\section*{Dose for a proportional shrink: a one-cell model}

Lines of critical dimension (CD) $w$, equal to the half-pitch, are printed in a resist of thickness $t$. Near the nominal edge $x=0$ the incident dose is taken as linear, $D(1+gx)$, so $D$ is the edge dose and $g$ the image log-slope. Let $\sigma$ be the standard deviation of the edge position. The shrink holds fixed the normalised log-slope $\nu=wg$, the relative roughness $r=\sigma/w$, the photon energy $E=hc/\lambda$ and the absorption coefficient $\mu$.

Represent blur by one square cell of side $b=\beta w$, with $\beta$ fixed, centred on the edge and spanning the film thickness. Photons arrive as a Poisson process and are absorbed independently by the Beer--Lambert law, without reflection. The absorbed count $n$ is then Poisson distributed, with mean and variance
\begin{equation}
N=\frac{Db^2A}{E},\qquad A=1-e^{-\mu t}.
\end{equation}
Displacing the cell by $x$ changes the mean to $N(1+gx)$. The model takes $n-N$ as its sole noise, independent of $x$, and puts the edge where the signal $n+Ngx$ equals the threshold $N$.

\emph{Predict: must $N$ change as $w$ shrinks?}

The edge lies at $x=(N-n)/(Ng)$, so
\begin{equation}
\sigma=\frac{1}{g\sqrt N},\qquad N=\frac{1}{(\nu r)^2}.
\end{equation}
The mean count in the volume $b^2t$ must stay constant. Solving for the dose gives
\begin{equation}
D=\frac{E}{(\nu r\beta)^2\,w^2\,(1-e^{-\mu t})}.
\end{equation}

\emph{Predict the power of $w$, first at fixed thickness, then at fixed aspect ratio $\kappa=t/w$.}

At fixed thickness $A$ is constant and $D\propto w^{-2}$. At fixed aspect ratio the absorbed photon density $N/(b^2t)$ scales as $w^{-3}$, while the incident dose has the local exponent
\begin{equation}
p=-\frac{d\ln D}{d\ln w}=2+\frac{u}{e^u-1},\qquad u=\mu\kappa w.
\end{equation}
Since $e^u-1>u>0$, we have $2<p<3$. The cube law is the optically thin limit $u\to0$; an opaque film, $u\to\infty$, gives $p\to2$.

Now shrink from $w_1=16$ nm to $w_2=10$ nm at $\lambda=13.5$ nm. Assume a model resist and image with $\mu=0.005$ nm$^{-1}$, $\kappa=2$, $\beta=0.25$, $\nu=2$ and $r=0.05$, so that $N=100$.

\emph{Predict: does the dose rise by more or less than $(w_1/w_2)^3=4.10$?}

\begin{center}
\begin{tabular}{lcccc}
Case & $w$ (nm) & $t$ (nm) & $A$ & $D$ (mJ/cm$^2$)\\
\hline
Start & 16 & 32 & 0.148 & 62.2\\
Fixed aspect ratio & 10 & 20 & 0.0952 & 247\\
Fixed thickness & 10 & 32 & 0.148 & 159
\end{tabular}
\end{center}

By less: at fixed aspect ratio the model's factor is 3.98, a mean exponent of 2.94. At fixed thickness it is $(w_1/w_2)^2=2.56$.

The plot below shows $D$ against $w$ at fixed aspect ratio $\kappa=2$ and at fixed thickness $t=32$ nm, with the other parameters unchanged and a cube law drawn through their common starting point at $w_1$. The fixed-aspect-ratio curve lies between the two power laws. It stays close to the cube law for narrow lines, where the film is optically thin ($u=0.16$ at $w_1$), and becomes less steep for wider lines as $u$ grows.

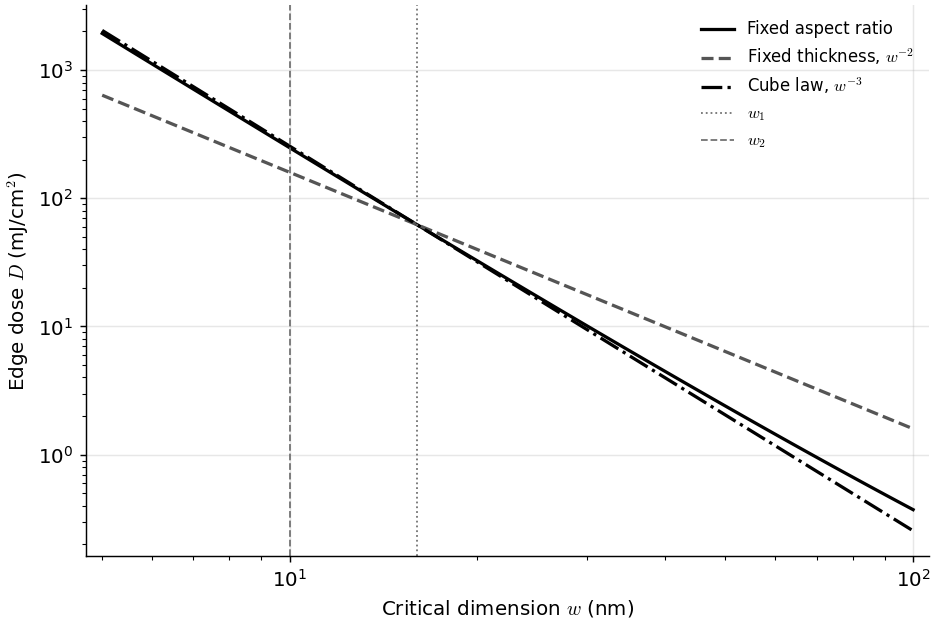

\emph{Predict: do these factors depend on the cell's shape?}

Replace the cell by any blur kernel $k(x/b,y/b)/b^2$ of unit integral, even in $x$ and confined to the region of linear dose, with $y$ along the line. Keep the other premises. With $\rho=DA/E$, the blurred signal has mean $\rho(1+gx)$ and, by Campbell's theorem, variance $\rho/S$ at the edge, where
\begin{equation}
S=\frac{b^2}{\iint k(\xi,\eta)^2\,d\xi\,d\eta}.
\end{equation}
Thus $\sigma=1/(g\sqrt{\rho S})$: the effective area $S\propto w^2$ replaces $b^2$, and the kernel's shape cancels from every dose ratio.

The general statement therefore matches the one-cell model. With $\nu$ and $r$ fixed and blur proportional to CD, the count $\rho S$ is constant. The dose scales as $w^{-2}$ at fixed thickness and absorption, and as $w^{-3}$ at fixed aspect ratio in the optically thin limit.